"At room temperature, an electron tunnelling through a barrier emits 60 meV phonons about ten times as often as it absorbs them, because so few are there to be absorbed."

The factor of ten is the correct ratio of phonon factors, $(N+1)/N$, where $N$ is the mean number of phonons in a mode. But the electron must also get through the barrier. Absorbing a phonon lifts it in energy, so its wave decays more slowly over the rest of the way. Emission lowers it and brings no such gain. Panel (a) shows how strongly this favours absorption, with the phonon factors left out.

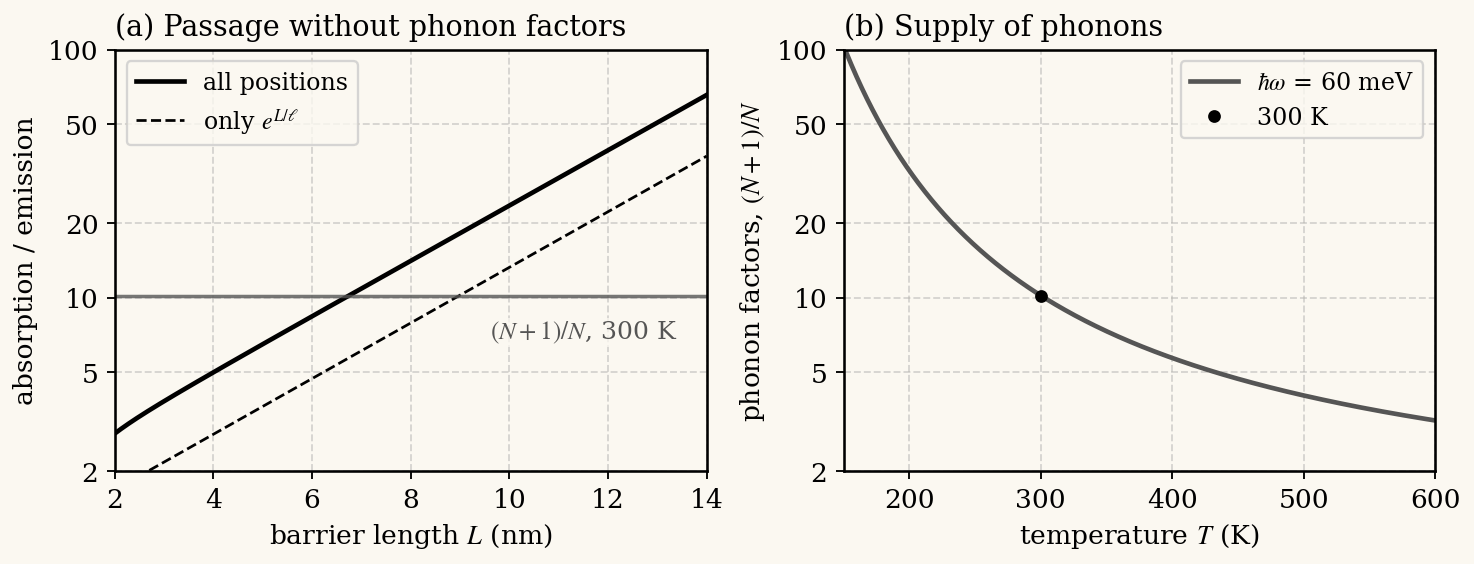

Follow the solid curve in (a) to where it meets the grey horizontal line. At that barrier length, easier passage exactly makes up for the scarcity of phonons at 300 K. To the left emission is more frequent, to the right absorption. Even on the left the claimed factor of ten is never reached in the range drawn: the solid curve starts near 2.8, which already cuts emission's lead to about $10/2.8 \approx 3.6$.

The curves come from a one-dimensional model: a rectangular barrier 0.40 eV high, no bias, one phonon exchanged inside the barrier, and an electron arriving at 0.10 eV. The ratios hold for that energy, not for a current averaged over a thermal source.

The two panels together also give something neither of them plots: **the temperature at which absorption and emission are equally frequent in a given barrier.** The vertical axes have the same scale, so a height can be carried straight across.

Take $L = 10$ nm.

1. In (a), the solid curve stands at about 23.
2. In (b), find where the curve has that same height, and read the temperature below it: roughly 220 K.

The arithmetic agrees. Since $(N+1)/N = e^{\hbar\omega/k_BT}$,

$$T = \frac{\hbar\omega}{k_B\ln 23} \approx \frac{696\ \text{K}}{3.14} \approx 222\ \text{K}.$$

In this barrier absorption is the more frequent process above that temperature, and emission below it. At 300 K absorption leads by about $23/10 = 2.3$.

The dashed line shows what a quick exponential estimate would have cost. It keeps only the difference in decay, $e^{L/\ell}$ with $\ell = 3.9$ nm, and omits the matching of the waves at the barrier edges and the sum over all positions where the phonon can be exchanged. It runs almost parallel to the solid curve, so the omission amounts to a nearly constant factor. Yet at 10 nm its height of about 13 corresponds in (b) to some 270 K, an error of about 50 K in the balance temperature.